\section{How an inferred Si--Ge interdiffusivity responds to changed conditions}

\subsection{Inversion formula and premises}

Let $x(z,t)$ be the Ge site fraction at depth $z$ after an anneal of duration $t$. A couple of Si and relaxed Si$_{1-x}$Ge$_x$ starts with a sharp step at $z_0$, from $x_L=0$ on the Si side ($z\to-\infty$) to $x_R=$ 0.2 on the alloy side ($z\to+\infty$). The premises are constant temperature, equal site density throughout, an interdiffusivity $D$ that depends on position through $x$ alone, layers thick enough to keep their end compositions, and a monotonic profile. Fick's second law is then
\begin{equation}
\frac{\partial x}{\partial t}=\frac{\partial}{\partial z}\left(D(x)\,\frac{\partial x}{\partial z}\right).
\label{eq:fick}
\end{equation}
The equation and the initial step keep their form when $z-z_0$ is multiplied by $\lambda$ and $t$ by $\lambda^2$. The solution therefore depends on $\eta=(z-z_0)/\sqrt t$ alone, and Eq.~(\ref{eq:fick}) becomes
\begin{equation}
-\frac{\eta}{2}\frac{dx}{d\eta}=\frac{d}{d\eta}\left(D\,\frac{dx}{d\eta}\right).
\label{eq:boltz}
\end{equation}
The flux vanishes at both ends. Integration of Eq.~(\ref{eq:boltz}) over the whole couple gives $\int_{x_L}^{x_R}(z-z_0)\,dx=0$, so $z_0$ is the Matano plane
\begin{equation}
z_M=\frac{1}{x_R-x_L}\int_{x_L}^{x_R}z\,dx .
\label{eq:matano}
\end{equation}
Integration from the Si end to a chosen composition $x^*$ gives
\begin{equation}
D(x^*)=-\frac{1}{2t}\left.\frac{dz}{dx}\right|_{x^*}\int_{x_L}^{x^*}(z-z_M)\,dx .
\label{eq:D}
\end{equation}

\subsection{The reference couple}

The reference anneal lasts 36000 s at 1000 $^\circ$C. The profile is that of a model couple. With a parameter $s$ running from $-\infty$ to $\infty$,
\begin{equation}
u=\frac{x}{x_R}=\frac{1+\operatorname{erf}s}{2},\qquad
z-z_M=w\left[s(1+bu)-\frac{b}{2\sqrt{2\pi}}\right],
\label{eq:profile}
\end{equation}
where the width $w=$ 30 nm and the asymmetry $b=$ 1 are assumed. The constant in the bracket makes Eq.~(\ref{eq:matano}) hold. Since $u>0$ and $s e^{-s^2}/\sqrt\pi\ge-1/\sqrt{2\pi e}$, the derivative $dz/ds$ is positive for this $b$, and the profile is monotonic.

At the middle composition $x^*=x_R/2=$ 0.100, where $s=0$, the two factors in Eq.~(\ref{eq:D}) are
\begin{equation}
x_R\frac{dz}{dx}=\sqrt\pi\,w\left(1+\frac b2\right)\equiv\ell,\qquad
\frac{1}{x_R}\int_0^{x^*}(z-z_M)\,dx=-\frac{w}{2\sqrt\pi}\left(1+\frac b2\right).
\label{eq:factors}
\end{equation}
Hence
\begin{equation}
D(x^*)=\frac{w^2}{4t}\left(1+\frac b2\right)^2 .
\label{eq:mid}
\end{equation}
The gradient length $\ell$ is 79.8 nm, and $D(x^*)$ is 1.41 \AA$^2$/s, where $1$ \AA$^2$/s equals $10^{-16}$ cm$^2$/s.

\subsection{Question}

Each change below is made alone, starting from the reference couple. Predict the sign of its effect at the middle composition, then its size.

\begin{enumerate}
\item[(a)] The anneal lasts four times as long. What happens to $\ell$ and to the inferred $D$?
\item[(b)] The anneal runs at 1050 $^\circ$C for the same time. Take an assumed activation energy $E=$ 4.5 eV, equal at all compositions. What happens to $\ell$ and $D$?
\item[(c)] The plane where $x=x_R/2$ is used as origin in place of the Matano plane. What happens to the inferred $D$?
\item[(d)] The composition calibration multiplies every Ge fraction by $k=$ 1.05. What value is reported at the label $x^*=$ 0.100?
\end{enumerate}

\subsection{Prediction by reasoning}

\textbf{(a)} By similarity, every distance $z-z_M$ at fixed $x$ grows as $\sqrt t$. The gradient length rises. Equation~(\ref{eq:D}) contains a product of two lengths divided by $t$, so the inferred $D$ stays the same.

\textbf{(b)} Heating raises $D$ by one factor $r>1$ at all compositions. Equation~(\ref{eq:fick}) then contains time through the product $rt$. The hotter profile equals the reference profile after a time $rt$, so $D$ rises by $r$ and $\ell$ by the smaller factor $\sqrt r$.

\textbf{(c)} Compare the planes at $s$ and $-s$, which have compositions $u$ and $1-u$. From Eq.~(\ref{eq:profile}),
\begin{equation}
z(s)+z(-s)-2z(0)=w\,b\,s\operatorname{erf}s>0\qquad(s\neq0).
\label{eq:skew}
\end{equation}
The profile reaches farther into the alloy than into the Si. The Matano plane is the average of $z$ over composition, so it lies on the alloy side of the middle-composition plane. Moving the origin toward the Si makes the negative integral in Eq.~(\ref{eq:D}) smaller in magnitude. The inferred $D$ falls.

\textbf{(d)} The factor $k$ divides $dz/dx$ and multiplies the integral, so each plane keeps its value of $D$. Its label changes: the value reported at $x^*$ belongs to the true composition $x^*/k$, which is lower. The sign follows from the slope of $D(x)$. Differentiating Eq.~(\ref{eq:D}) with Eq.~(\ref{eq:profile}) gives, at the middle composition,
\begin{equation}
\frac{d\ln D}{du}=\frac{(4+\sqrt2)\,b}{2+b}>0 ,
\label{eq:slope}
\end{equation}
so a small calibration factor above one lowers the reported value.

\subsection{Calculation}

\textbf{(a)} With $t\to4t$, $w$ becomes $2w$. The gradient length doubles to 160 nm. In Eq.~(\ref{eq:mid}) the factors of four cancel, and $D$ remains 1.41 \AA$^2$/s.

\textbf{(b)} With absolute temperatures $T_1$ and $T_2$, whose values in kelvin exceed the Celsius values by 273.15,
\begin{equation}
r=\exp\left[\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\label{eq:arr}
\end{equation}
This gives $r=$ 4.71. The interdiffusivity rises to 6.63 \AA$^2$/s and the gradient length to 173 nm. At the higher temperature the reference profile is reached after $t/r=$ 7640 s.

\textbf{(c)} Let the origin be $z_M+\delta$. Equation~(\ref{eq:D}) then returns
\begin{equation}
D_{\rm low}=D+\frac{\delta}{2t}\frac{dz}{dx}\,(x^*-x_L).
\label{eq:low}
\end{equation}
Equation~(\ref{eq:profile}) at $s=0$ gives $\delta=-bw/(2\sqrt{2\pi})=$ −5.98 nm. With Eqs.~(\ref{eq:factors}) and (\ref{eq:mid}),
\begin{equation}
\frac{D_{\rm low}-D}{D}=-\frac{b}{\sqrt2\,(2+b)} .
\label{eq:rel}
\end{equation}
The inferred value falls by 23.6 percent, to 1.07 \AA$^2$/s.

Integration from the alloy end replaces the integral in Eq.~(\ref{eq:D}) by $-\int_{x^*}^{x_R}(z-z_M)\,dx$, which has the same value when the origin is the Matano plane. With the shifted origin it returns
\begin{equation}
D_{\rm high}=D-\frac{\delta}{2t}\frac{dz}{dx}\,(x_R-x^*),
\label{eq:high}
\end{equation}
which is 1.74 \AA$^2$/s. The difference between the two integrations reveals the shift:
\begin{equation}
\delta=-\frac{2t\,(D_{\rm high}-D_{\rm low})}{(x_R-x_L)\,dz/dx}.
\label{eq:shift}
\end{equation}

The inferred interdiffusivity $D$ is plotted against the composition $x^*$ at which it is evaluated, for the reference couple with $x_R=$ 0.2, $w=$ 30 nm, $b=$ 1 and $t=$ 36000 s, with the origin at the Matano plane and with it shifted by $\delta=$ −5.98 nm. The shifted origin gives too low a value from the Si end and too high a value from the alloy end, with equal errors at $x_R/2$. Each error grows with distance from the end where the integration starts, so the Si-end curve departs most on the alloy side and the alloy-end curve on the Si side.

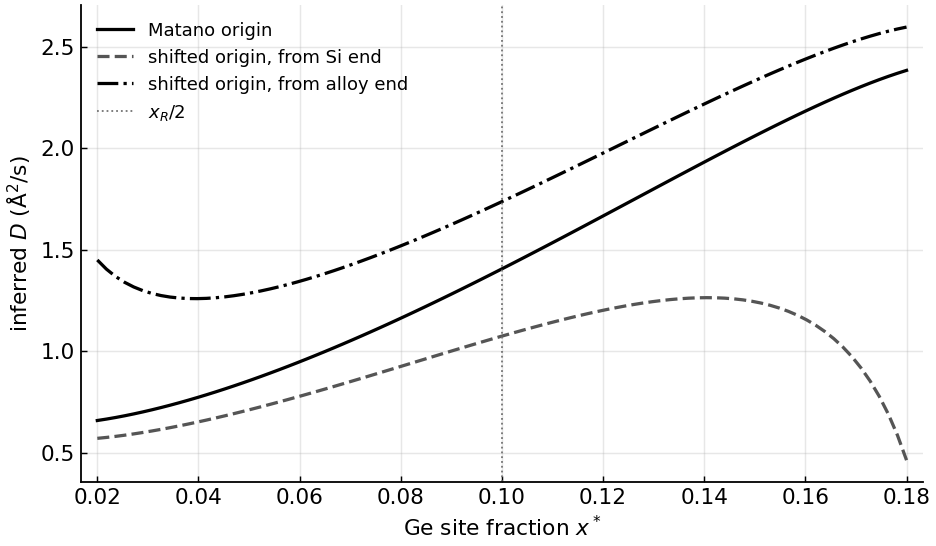

\textbf{(d)} To first order in $k-1$, the true composition changes by $\Delta u=-(k-1)/2$. Equation~(\ref{eq:slope}) then predicts a relative change of −4.51 percent. For the full value, $u=1/(2k)$ requires $\operatorname{erf}s=1/k-1$, hence $s=$ −0.0422. Evaluating Eq.~(\ref{eq:D}) there gives 1.35 \AA$^2$/s, a change of −4.26 percent.

\begin{center}
\begin{tabular}{lll}
\hline
Change & Reported $D$ (\AA$^2$/s) & Effect on $D$ \\
\hline
Reference & 1.41 & -- \\
(a) Time $\times4$ & 1.41 & none \\
(b) Higher temperature & 6.63 & rises \\
(c) Middle-composition origin, Si end & 1.07 & falls \\
(d) Ge fractions read high & 1.35 & falls \\
\hline
\end{tabular}
\end{center}